# Noise bound for a polysilicon line under three metal wires

## Problem

A polysilicon line of width 0.5 µm is held low by a driver, modelled as a resistor to ground with assumed resistance $R_d=$ 5 kΩ. The assumed sheet resistance of the polysilicon is 200 Ω per square. From the driver the line runs through node 1 and node 2 to node 3, where a receiver sits. A side branch leaves node 1 and ends at node 4.

| Segment | Length |
|---|---|
| driver to node 1 | 20 µm |
| node 1 to node 2 | 20 µm |
| node 2 to node 3 | 20 µm |
| node 1 to node 4 | 10 µm |

Three metal wires A, B and C cross the polysilicon at nodes 2, 3 and 4. The oxide between metal and polysilicon is 0.5 µm thick, with an assumed relative permittivity of 3.9. Each crossing is modelled as a parallel-plate capacitor without fringing field.

| Wire | Crosses at | Wire width | Shortest time for a full swing |
|---|---|---|---|
| A | node 2 | 8 µm | 100 ps |
| B | node 3 | 6 µm | 150 ps |
| C | node 4 | 10 µm | 200 ps |

The full swing is $V=$ 1.2 V, and the slope of wire $k$ never exceeds $S_k=V/t_k$. The wires are stiff: their waveforms do not depend on the polysilicon voltage. The assumed capacitances to ground at nodes 1 to 4 are 1, 1, 2 and 2 fF. Segments are lumped resistors, and all capacitances sit at the nodes. The line starts at rest at zero volts.

**(a)** Find an upper bound on the noise at node 3 that holds for every relative timing of the wires.

**(b)** All three wires start at $t=0$ and rise linearly at their slopes $S_k$. Find the noise at node 3 when wire A completes its swing.

**(c)** The noise at node 3 must not exceed 130 mV. Find the largest holding resistance for which the bound guarantees this.

## Solution, with comments in the margin

### 1. “Each wire injects a current $C_kS_k$.”

*Comment.* The current through a coupling capacitor is set by the difference of two slopes, so the quoted line needs a reason. Let $v_i$ be the voltage of node $i$, $u_i$ that of the wire crossing there, $C_{g,i}$ the capacitance to ground and $C_i$ the coupling capacitance, with $C_1=0$. The currents leaving node $i$ add to zero:

$$\sum_j G_{ij}v_j+C_{g,i}\dot v_i+C_i(\dot v_i-\dot u_i)=0 .$$

Here $G$ is the conductance matrix of the tree, holding driver included. Moving the known slope to the right gives

$$C\dot v+Gv=q(t),\qquad q_i=C_i\dot u_i,\qquad C=\mathrm{diag}(C_{g,i}+C_i).$$

The term $C_i\dot v_i$ has not been dropped. It has joined the ground capacitance. What remains on the right is a current source that obeys $q_i\le C_iS_i$.

### 2. “$R_{ki}$ is the shared resistance.”

*Comment.* The claim is that the matrix of shared resistances is $G^{-1}$. No capacitor is attached between the driver resistor and the first segment, so these two act as one resistance $\rho=R_d+R_1$ from node 1 to ground. With $R_2$, $R_3$ and $R_4$ for the segments that end at nodes 2, 3 and 4,

$$G=\begin{pmatrix}\frac1\rho+\frac1{R_2}+\frac1{R_4}&-\frac1{R_2}&0&-\frac1{R_4}\\-\frac1{R_2}&\frac1{R_2}+\frac1{R_3}&-\frac1{R_3}&0\\0&-\frac1{R_3}&\frac1{R_3}&0\\-\frac1{R_4}&0&0&\frac1{R_4}\end{pmatrix}.$$

Column $k$ of $G^{-1}$ holds the steady node voltages, per unit current, when a current enters at node $k$. In a tree with one connection to ground, that current follows the single path from $k$ through the driver. Resistors off this path carry no current and drop no voltage. The voltage at $i$ is therefore the current times the resistance common to the paths from $i$ and from $k$ to ground:

$$G^{-1}=\begin{pmatrix}\rho&\rho&\rho&\rho\\\rho&\rho+R_2&\rho+R_2&\rho\\\rho&\rho+R_2&\rho+R_2+R_3&\rho\\\rho&\rho&\rho&\rho+R_4\end{pmatrix}.$$

The driver resistance stands in every entry, because every path to ground ends in it.

### 3. “The noise never exceeds $\sum_k R_{ki}C_kS_k$.”

*Comment.* This is the step that needs a proof. Define the constant vector

$$r_i=\sum_k R_{ki}C_kS_k ,$$

so that $Gr$ has the components $C_iS_i$. The gap $w=r-v$ then obeys

$$C\dot w+Gw=p(t),\qquad p_i=C_i(S_i-\dot u_i)\ge0 .$$

With $A=C^{-1}G$, the solution is

$$w(t)=e^{-At}w(0)+\int_0^t e^{-A(t-\tau)}C^{-1}p(\tau)\,d\tau .$$

If $e^{-At}$ has no negative entry, both terms are nonnegative. The first is so because $w(0)=r\ge0$, which uses $v(0)=0$ and $S_k\ge0$. The second is so because $p\ge0$.

The entries of $e^{-At}$ are settled as follows. Off its diagonal, $A$ has entries that are zero or negative, since $G$ does and $C$ is diagonal and positive. Choose a number $\lambda$ at least as large as each diagonal entry of $A$. Then $P=\lambda I-A$ has no negative entry, and

$$e^{-At}=e^{-\lambda t}\sum_{n=0}^{\infty}\frac{P^nt^n}{n!}$$

is a sum of matrices without negative entries. Hence $w_i(t)\ge0$ at all times, which is the bound

$$v_i(t)\le\sum_k R_{ki}C_kS_k .$$

### 4. “The bound needs no switching times.”

*Comment.* The proof used the slope limit and nothing else about the waveforms. A wire that starts late, pauses or falls still satisfies $\dot u_k\le S_k$, so the same number covers every alignment.

A fall does produce negative noise. If the slopes also satisfy $\dot u_k\ge-S_k$, the proof applied to $-v$ and $-u$ gives $v_i\ge-r_i$. With both limits, $|v_i|\le r_i$.

### 5. “Insert the values.” Part (a)

*Comment.* Segment resistance is sheet resistance times length over width. This gives $R_1=$ 8 kΩ, $R_2=$ 8 kΩ, $R_3=$ 8 kΩ and $R_4=$ 4 kΩ, so $\rho=$ 13 kΩ.

The overlap area of a crossing is polysilicon width times metal width, so $C_k=\varepsilon_r\varepsilon_0 wW_k/d$. The units combine as fF · V/ns = µA and µA · kΩ = mV.

| Wire | $C_k$ (fF) | $S_k$ (V/ns) | $C_kS_k$ (µA) | $R_{k3}$ (kΩ) | Product (mV) |
|---|---|---|---|---|---|
| A | 0.276 | 12 | 3.32 | 21 | 69.6 |
| B | 0.207 | 8 | 1.66 | 29 | 48.1 |
| C | 0.345 | 6 | 2.07 | 13 | 26.9 |

Wire C crosses the side branch. Its path to ground meets the path from node 3 at node 1, so $R_{C3}=\rho$, and the branch resistance $R_4$ does not enter. The sum of the last column is

$r_3=$ **145 mV**.

This is a result for the model, since it rests on the assumed resistances and permittivity.

### 6. “The bound is the noise under endless ramps.” Part (b)

*Comment.* When every wire rises at its full slope, $p=0$, and the solution in comment 3 reduces to

$$v(t)=r-e^{-At}r .$$

The matrix $C^{1/2}AC^{-1/2}=C^{-1/2}GC^{-1/2}$ is symmetric. It is also positive definite, because $x^{T}Gx$ is the power dissipated in the resistors at node voltages $x$, and this vanishes for $x=0$ alone. So $e^{-At}$ decays to zero, and $v$ tends to $r$. From the slope limits alone, with no limit on the swing, no smaller bound can be given.

Here the swing is finite. At $t=$ 100 ps wire A completes its rise while B and C are still rising, so the formula applies up to that instant. It needs the third row of $E=e^{-At}$, evaluated with the total node capacitances below.

| Node $j$ | $C_{g,j}+C_j$ (fF) | $r_j$ (mV) | $E_{3j}$ |
|---|---|---|---|
| 1 | 1 | 91.6 | 0.0558 |
| 2 | 1.28 | 131 | 0.0997 |
| 3 | 2.21 | 145 | 0.206 |
| 4 | 2.35 | 99.9 | 0.141 |

The entries $E_{3j}$ are pure numbers, because $A$ has the unit 1/(kΩ · fF) = 1/ps. Therefore

$$v_3=r_3-\sum_{j=1}^{4}E_{3j}r_j ,$$

which gives $v_3=$ **82.5 mV** at that instant, or 0.571 of the bound. The difference is the part of the response that the node capacitances still hold back. The capacitances to ground enter this number, but they do not enter $r_3$.

The approach of $v(t)=r-e^{-At}r$ to the bound $r$ under endless ramps is plotted for node 3, with $R_d=$ 5 kΩ and the slopes and capacitances of the tables held fixed. The noise rises toward $r_3$ without crossing it, and is still well below it when wire A completes its swing at 100 ps. Beyond that instant the curve shows the ramps continued past the actual swing of wire A.

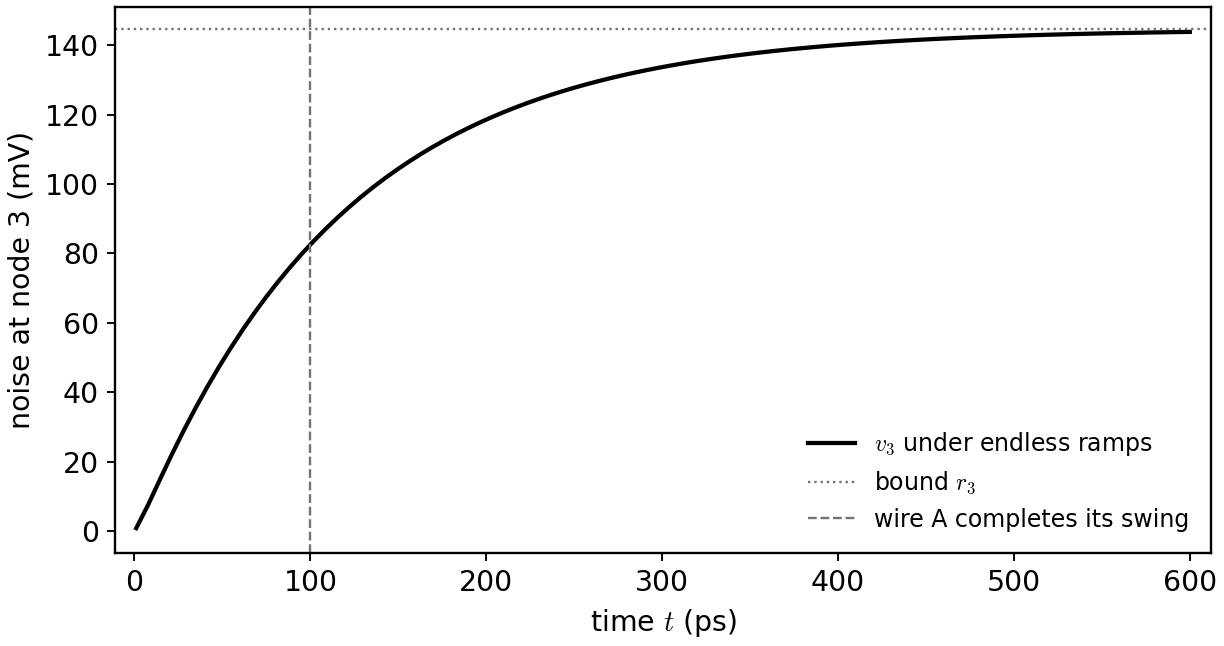

### 7. “The net fails, so strengthen the driver.” Part (c)

*Comment.* The bound from part (a) lies above the limit of 130 mV. That alone does not show that the noise exceeds the limit. It shows that the bound gives no guarantee with the present driver.

A guarantee follows once $r_3$ is brought down to the limit. Since $R_d$ is contained in every shared resistance, $r_3$ is linear in it:

$$r_3=R_d\sum_kC_kS_k+\sum_k(R_{k3}-R_d)\,C_kS_k .$$

The first sum is the total injected current, 7.04 µA. The second is the contribution of the polysilicon alone, 109 mV. Setting $r_3=V_{\lim}$ and solving for the resistance gives

$$R_{d,\max}=\frac{V_{\lim}-\sum_k(R_{k3}-R_d)\,C_kS_k}{\sum_kC_kS_k}.$$

The differences $R_{k3}-R_d$ are resistances of polysilicon segments, so the right side does not depend on the old driver. In numbers,

$R_{d,\max}=$ (130 mV − 109 mV) / 7.04 µA = **2.92 kΩ**.

The polysilicon term sets a floor. A limit below 109 mV could not be guaranteed by this bound with any holding driver, because the numerator would be negative. 